Unresolved reads of a DRAM latch: signal, deviation and time constant from counts

Model. A latch amplifies its effective differential input V as V exp(t/τ) until the magnitude reaches the decision level VL. Each read draws V independently from a Gaussian of mean m and standard deviation σ, which includes offset and noise. The read is unresolved at time t if |V| < a, where a = VL exp(−t/τ). Integrating the Gaussian from −a to a gives

P = [2a/(σ√(2π))] exp(−m²/(2σ²)) C,
C = ∫₀¹ cosh(amx/σ²) exp(−a²x²/(2σ²)) dx.

The integrand shows that exp(−a²/(2σ²)) ≤ C ≤ cosh(am/σ²). Hence C → 1 for a ≪ σ and a ≪ σ²/|m|, and

P ≈ [2VL/(σ√(2π))] exp(−m²/(2σ²)) exp(−t/τ).

Problem. A known opposing input u lowers the mean to m = Vs − u and leaves σ unchanged. The following data are made for this exercise. At t = 1.2 ns and VL = 200 mV, each setting of u receives 10⁷ reads. The unresolved counts, rounded to the nearest 10, are:

u₁ = 45 mV: n₁ = 640
u₂ = 60 mV: n₂ = 11070
u₃ = 75 mV: n₃ = 41010

Find Vs, σ and τ with their standard errors, and predict P for the normal read, u = 0, at the same t.

Solution. Let yᵢ = ln(nᵢ/N), with N the reads per setting, and let d = u₂ − u₁ = u₃ − u₂. Define

S = 2y₂ − y₁ − y₃, G = (y₃ − y₁)/2.

In the approximate law ln P is quadratic in u, so S = d²/σ² and G = d(Vs − u₂)/σ². Therefore

σ = d/√S = 12.1 mV,
Vs = u₂ + dG/S = 80.2 mV.

The height of the curve then fixes K = t/τ:

K = ln[2VL/(d√(2π))] + ½ ln S − G²/(2S) − y₂ = 7.98,
τ = t/K = 150.3 ps.

Errors. Binomial variance plus the variance q²/12 of uniform rounding with step q gives yᵢ, to first order, the standard error

rᵢ = √[nᵢ(1 − nᵢ/N) + q²/12]/nᵢ,

that is, 0.040, 0.0095 and 0.0049. With g = G/S and B = (1/S + g²)/2, first-order differentiation gives

δσ = [σ/(2S)] √(r₁² + 4r₂² + r₃²) = 0.17 mV,
δVs = (d/S) √[(g − ½)²r₁² + 4g²r₂² + (g + ½)²r₃²] = 0.42 mV,
δK = √[(B − g/2)²r₁² + (2B − 1)²r₂² + (B + g/2)²r₃²],
δτ = τ δK/K = 0.53 ps.

Normal read. Put s = (u − u₂)/d. The quadratic through the three points is

ln P = ½s(s − 1)y₁ + (1 − s²)y₂ + ½s(s + 1)y₃.

At u = 0, s = −4 and P = 1.2 × 10⁻¹². Because ln P is linear in the yᵢ, the correlations between the fitted parameters are already included in its standard error:

δ(ln P) = √{[½s(s − 1)r₁]² + [(1 − s²)r₂]² + [½s(s + 1)r₃]²} = 0.42.

The one-standard-error interval in ln P corresponds to P from 7.8 × 10⁻¹³ to 1.8 × 10⁻¹². The extrapolation multiplies the error r₁ by 10.

The unresolved probability P is plotted on a logarithmic scale against the opposing input u, with t = 1.2 ns and VL = 200 mV held fixed. The quadratic in ln P passes through the three measured fractions nᵢ/N and peaks at u = Vs. The predicted point at u = 0 lies 7.7 decades below the lowest measured fraction, far outside the measured range of u.

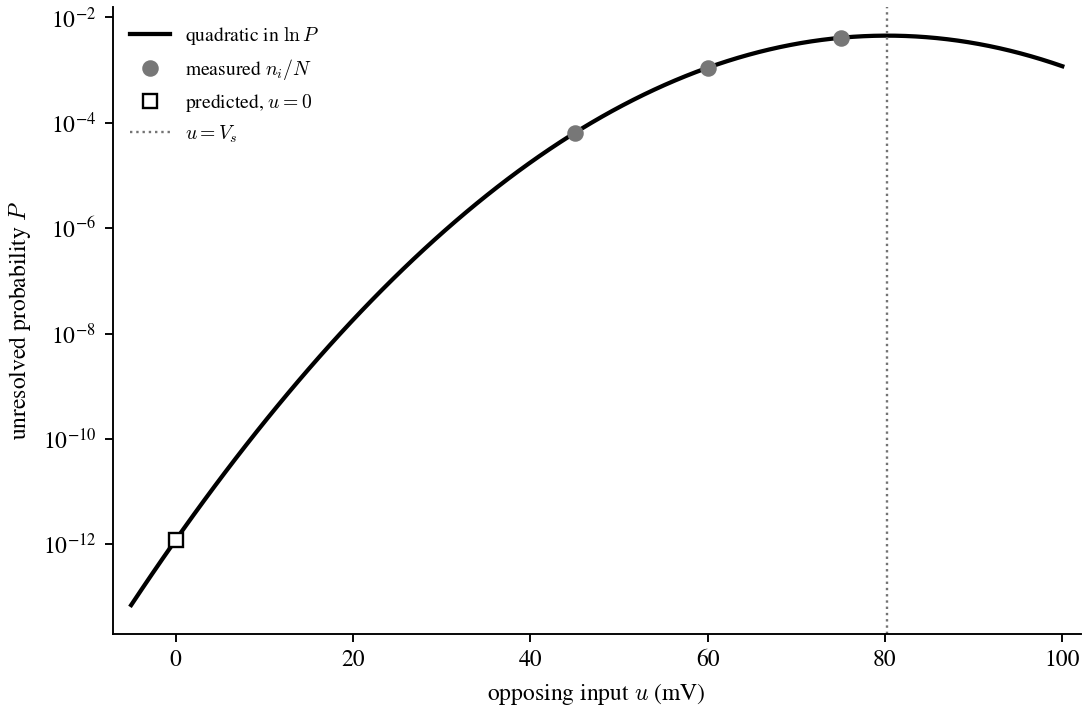

Check of the approximation. Among the four settings m is largest at u = 0. With the inferred parameters, C there lies at most 1.6 × 10⁻⁵ below 1 and at most 7.0 × 10⁻⁴ above it. Both bounds are smaller than every rᵢ, and they hold for the three measured settings as well.